# The point-like track in Vineyard's jump count: an antimony ion in germanium

An ion that slows down in a crystal leaves heat along its track, and the heat lets atoms jump over barriers until the track has cooled. Vineyard's formula for a cylindrical spike counts these jumps. It treats the heat as released on a line of zero width. This tutorial replaces the line by a track of finite radius and derives how many jumps are lost.

## Premises and result

The track is straight, and heat flows radially away from it. The conventions are:

- $F$ is the energy per unit track length, all of it turned into heat at time $t=0$.
- $K$ is the thermal conductivity and $C$ the heat capacity per volume. Both are constant.
- The medium is cold: its temperature before the ion arrives is taken as zero.
- Jumps occur at the rate $A\,e^{-Q/(k_BT)}$ per unit volume and time, where $Q$ is the activation energy. They neither release nor absorb heat.

With the heat released on a line, the number of jumps per unit track length is

$$\eta_0=\frac{A\,k_B^2F^2}{8\pi K C Q^2}.$$

## Where the zero width enters

The temperature obeys $C\,\partial T/\partial t=K\nabla^2T$. For a line source at $r=0$ the solution is

$$T(r,t)=\frac{F}{4\pi Kt}\,\exp\!\left(-\frac{Cr^2}{4Kt}\right).$$

The heat content $\int_0^\infty C\,T\,2\pi r\,dr$ equals $F$ at every $t>0$, as it must.

The count is the jump rate integrated over area and time. Two dimensionless variables simplify it:

$$s=\frac{Cr^2}{4Kt},\qquad x=bt,\qquad b=\frac{4\pi KQ}{k_BF}.$$

The area element becomes $2\pi r\,dr=(4\pi Kt/C)\,ds$, and the exponent becomes $-Q/(k_BT)=-x\,e^{s}$. The variable $x$ is the ratio of $Q/k_B$ to the temperature on the axis, so it grows as the track cools.

At a fixed time, the substitution $w=x\,e^s$ turns the integral over area into an exponential integral:

$$\int_0^\infty e^{-x e^s}\,ds=\int_x^\infty\frac{e^{-w}}{w}\,dw=E_1(x).$$

The count is therefore

$$\eta_0=\frac{4\pi KA}{C\,b^2}\int_0^\infty x\,E_1(x)\,dx .$$

Exchanging the order of the two integrations gives

$$\int_0^\infty x\,E_1(x)\,dx=\int_0^\infty\frac{e^{-w}}{w}\,\frac{w^2}{2}\,dw=\frac12 .$$

Inserting $b$ yields Vineyard's result.

The zero width sits in the **lower limit** of the time integral. A line source starts at $x=0$, where the temperature on the axis is infinite. The count stays finite because the jump rate density cannot exceed $A$, while the heated area shrinks to zero as $t\to0$.

## A track with a radius

Let the heat instead start with a Gaussian profile of radius $a$, defined by the fall to $1/e$ of the axial value:

$$T(r,0)=T_p\,e^{-r^2/a^2},\qquad T_p=\frac{F}{\pi C a^2}.$$

The value of $T_p$ follows from the requirement that the heat content is again $F$.

This profile is the same as that of a line source which has already spread for a time

$$t_0=\frac{Ca^2}{4K}.$$

Since the heat equation fixes the later evolution from the initial profile, the temperature of the wide track at time $t$ is the line-source temperature at age $t+t_0$. The wide track thus makes all the jumps of the line source except those at ages below $t_0$.

The lower limit of the integral moves from zero to

$$x_0=bt_0=\frac{\pi C a^2Q}{k_BF}=\frac{Q}{k_BT_p}.$$

Integration by parts, with $dE_1/dx=-e^{-x}/x$, gives the count $\eta$ of the wide track:

$$\frac{\eta}{\eta_0}=R(x_0)=2\int_{x_0}^\infty x\,E_1(x)\,dx=(1+x_0)\,e^{-x_0}-x_0^2\,E_1(x_0).$$

The derivative is $R'(x_0)=-2x_0E_1(x_0)$, which is negative. A wider track with the same $F$ therefore makes fewer jumps.

Neither $K$ nor $A$ appears in $x_0$. Changing the conductivity changes both counts by the same factor and leaves the fractional loss as it was.

## The first correction

For a narrow track, $x_0$ is small. The lost fraction is

$$1-R(x_0)=2\int_0^{x_0}x\,E_1(x)\,dx .$$

The exponential integral can be written as

$$E_1(x)=-\gamma-\ln x+\int_0^x\frac{1-e^{-u}}{u}\,du,$$

where $\gamma$ is Euler's constant. The first two terms integrate to the first correction:

$$\boxed{\;\delta_1=x_0^2\left(\ln\frac1{x_0}+\frac12-\gamma\right)\;}$$

so that $\eta\approx\eta_0(1-\delta_1)$.

The last term of $E_1$ bounds the error. For $u>0$ the inequality $0<1-e^{-u}<u$ holds, so that term lies between zero and $x$. Multiplying by $2x$ and integrating gives

$$\delta_1<1-R(x_0)<\delta_1+\frac23x_0^3 .$$

The first correction underestimates the loss, and the shortfall is less than $2x_0^3/3$.

The logarithm has a direct geometric meaning. At age $t$, with $x=bt<1$, the line source is hotter than $Q/k_B$ inside the area

$$\frac{4\pi Kt}{C}\ln\frac1x .$$

This is the logarithmic part of the area integral found above. The area contains one factor of $t$, and the integration over time supplies another. Together they produce $x_0^2\ln(1/x_0)$.

In absolute terms, the first correction removes

$$\eta_0\delta_1=\frac{\pi A C a^4}{8K}\left(\ln\frac1{x_0}+\frac12-\gamma\right)$$

jumps per unit length. The factor in front contains neither $F$ nor $Q$; these enter through the logarithm.

## Size for an antimony track in germanium

The conductivity is the compiled value for germanium, 58 W/(m K) (Ioffe Institute, temperature not stated), held constant as the premises require. The other parameters define a model track:

| Quantity | Value | Status |
|---|---:|---|
| deposited energy $F$ | 1500 eV/nm | assumed |
| heat capacity $C$ | 1.7 J/(cm³ K) | assumed |
| activation energy $Q$ | 0.5 eV | assumed |
| jump-rate density $A$ | 4 × 10³⁵ cm⁻³ s⁻¹ | assumed |
| track radius $a$ | 1.5 nm | assumed |

The calculation takes four steps.

1. **Line-source count.** Vineyard's formula gives $\eta_0=$ 277 jumps per nm of track.
2. **Initial peak.** The finite radius sets $T_p=$ 2.00 × 10⁴ K, and hence $x_0=$ 0.290.
3. **First correction.** The boxed formula gives $\delta_1=$ 9.77 %, or 27.0 jumps per nm.
4. **Full loss.** The closed form gives $1-R=$ 11.3 %, which leaves $\eta=$ 246 jumps per nm.

The first correction thus supplies 86.3 % of the full loss in this model.

Two more assumed radii, with all other parameters unchanged, show how the full loss grows with the radius:

| $a$ (nm) | $x_0$ | First correction $\delta_1$ (%) | Full loss $1-R$ (%) |
|---:|---:|---:|---:|
| 1 | 0.129 | 3.28 | 3.42 |
| 1.5 | 0.290 | 9.77 | 11.3 |
| 2.5 | 0.806 | 9.00 | 39.3 |

In the last row the first correction gives less than half of the loss. There the closed form $R(x_0)$ is the one to use. It needs no small $x_0$, but it keeps the Gaussian profile and the other premises.

The track radius $a$ is varied in the plot, with $F=$ 1500 eV/nm, $C=$ 1.7 J/(cm³ K) and $Q=$ 0.5 eV held fixed. The first correction follows the full loss for narrow tracks, then falls behind, passes through a maximum and decreases, while the full loss keeps rising.

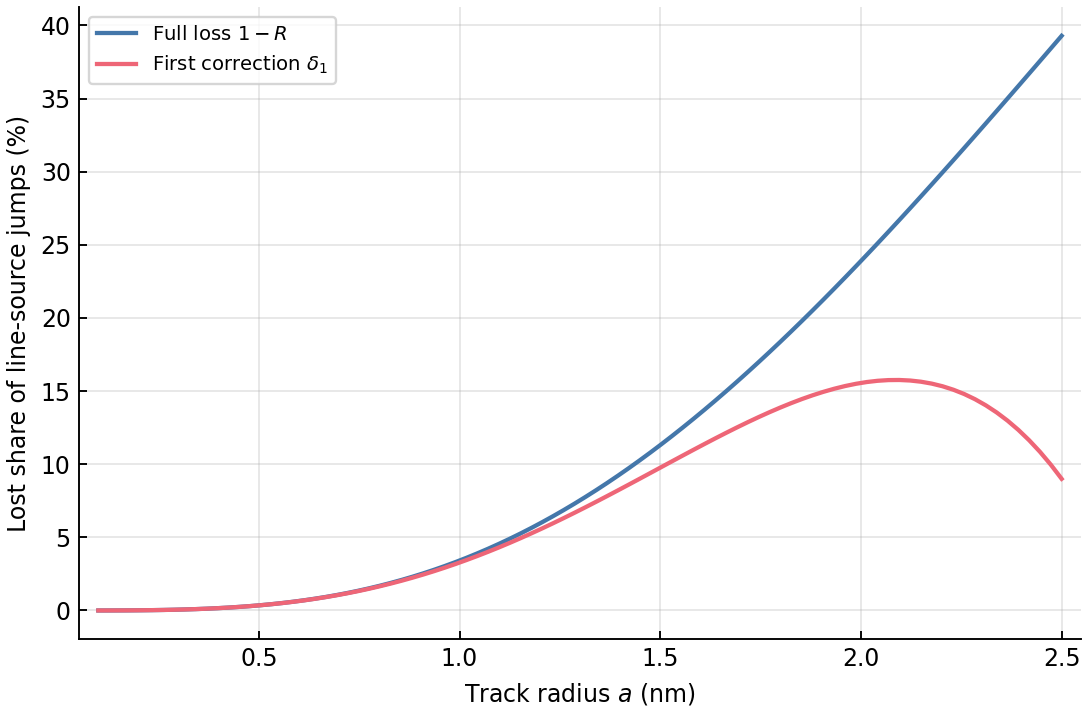

A useful length is the radius at which half of the line-source jumps are gone. Solving $R(x_h)=1/2$ gives $x_h=$ 1.04, and inverting the definition of $x_0$ gives

$$a_h=\sqrt{\frac{x_h\,k_BF}{\pi C Q}} .$$

For the model track this is 2.84 nm. Because $a_h$ grows as $\sqrt F$, a track with four times the deposited energy per length reaches the same fractional loss at twice the radius.

## What the correction does to a fit

The line formula makes the count proportional to $F^2$. If $F$ changes while $a$, $C$ and $Q$ stay fixed, $x_0$ changes as $1/F$, and the local exponent becomes

$$\frac{d\ln\eta}{d\ln F}=2+\frac{2x_0^2E_1(x_0)}{R(x_0)} .$$

The added term is positive. More energy per length raises the initial peak temperature and lowers the fraction of jumps lost. For the model track with $a=$ 1.5 nm the exponent is 2.18.

The activation energy is affected as well. Suppose that the count $\eta$ of a wide track is inserted into the line formula, with $A$, $F$, $K$ and $C$ known, and the formula is solved for $Q$. The outcome is

$$Q_{\text{app}}=\frac{Q}{\sqrt{R(x_0)}} .$$

Since $R<1$, this apparent activation energy is too high. In the model it is 0.531 eV, compared with the 0.5 eV that was put in. The missing jumps are caused by the lower initial temperature, but the line formula assigns them to a higher barrier.

To remove this bias, insert $x_0=\pi Ca^2Q/(k_BF)$ into

$$\eta=\frac{A\,k_B^2F^2}{8\pi KCQ^2}\,R(x_0)$$

and solve for $Q$ with the radius included. The right-hand side falls steadily as $Q$ rises, because both $1/Q^2$ and $R$ fall. A given count, with the other parameters fixed, therefore has at most one matching activation energy.